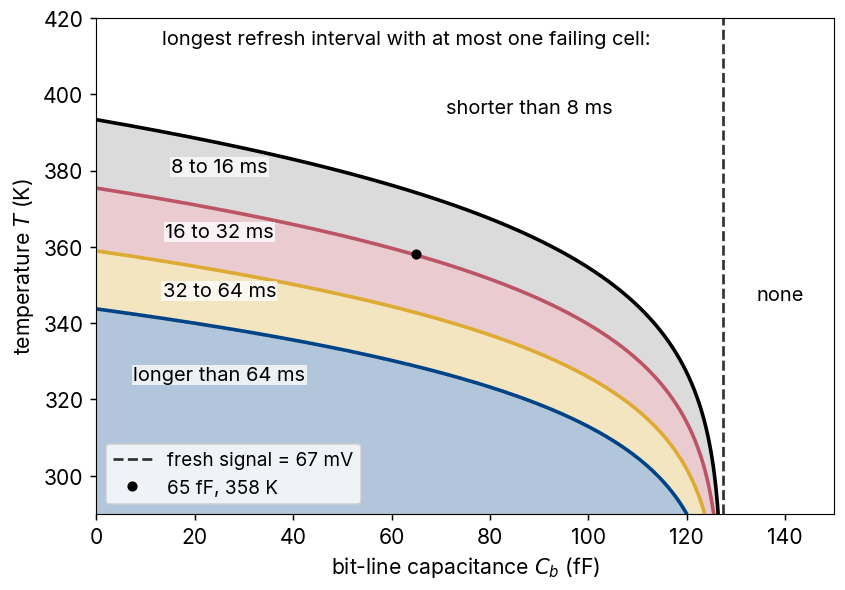

**The task.** Choose a bit line for a memory chip that works at 340 K, has its cells rewritten every 32 ms, and sometimes warms to 350 K. The map comes from a model of a DRAM with about a billion cells. Each stores a "one" as 1.2 V on a 16 fF capacitor, which slowly leaks. To be read, a cell shares its charge with a bit line of capacitance $C_b$, precharged to 0.6 V. A longer line serves more cells but has a larger $C_b$.

**At the dashed line.** Even a cell written a moment ago gives a signal of only $0.6\ \text{V}\times 16/(16+C_b)$. Here that equals 67 mV, the least the amplifier can resolve. Nothing may leak away, so no amount of cooling opens up the region marked "none".

**Up the left edge.** Each curve is the border for one refresh interval: blue 64 ms, yellow 32 ms, red 16 ms, black 8 ms. Read the temperatures $T_1$ and $T_2$ where the blue and black curves start. Between them the leakage grows about eightfold, so its activation energy is

$$E \approx \frac{k\ln 8}{1/T_1-1/T_2},$$

with $k = 8.6\times10^{-5}$ eV/K. Your readings should give about 0.5 eV. That is near half the band gap of silicon (1.1 eV), as expected when charge is generated through defect levels near the middle of the gap. This is the main leakage put into the model.

**From the black dot, go two ways.** The dot lies on the red curve, so its interval is 16 ms. To double that, you must reach yellow.

- Straight down, it takes about 15 K of cooling.
- Straight left, at constant temperature, see how much bit line remains when you arrive.

The voltage budget explains the second result. At the moment of reading, the cell must still be above 0.6 V by $67\ \text{mV}\times(1+C_b/16\ \text{fF})$. At 65 fF this takes 339 mV of the 600 mV available, leaving 261 mV to lose. With no bit line at all, 533 mV could be lost, only about twice as much. At the dot, then, 15 K of cooling is worth nearly the whole bit line.

**Where the curves plunge.** The voltage a cell may lose shrinks in proportion to the distance from the dashed line. Halve that distance and you roughly halve the usable interval. Test it on the black curve: its height halfway to the dashed line is almost the height at which the red curve starts. Halve the remaining distance again and you are near the start of the yellow one. On the far right a halving takes only a few femtofarads, so a small error in the capacitance there costs many kelvin.

**On the yellow curve at 340 K.** This crossing answers the first part of the task: read down to the axis for the largest permitted $C_b$. The curve marks an *expected* count of one failing cell, so an individual chip may have more. Choose a value somewhat to the left.

**Ten kelvin higher.** Now allow for the warm spells. There are two ways to do it.

- *Keep 32 ms.* Follow the yellow curve up to 350 K. The permitted capacitance drops by roughly 30 fF, and the chip needs many more, shorter bit lines for good.
- *Keep the bit line.* Go straight up from your 340 K crossing instead. At 350 K you are in the pink band, still below the red curve, so refreshing every 16 ms is enough.

For a chip that is only sometimes warm, take the second: set $C_b$ by the 340 K crossing and let a temperature sensor switch the interval. The extra refreshing costs power and time only while the chip is hot. If it were to run at 350 K all the time, the shorter bit line would deserve a second look.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
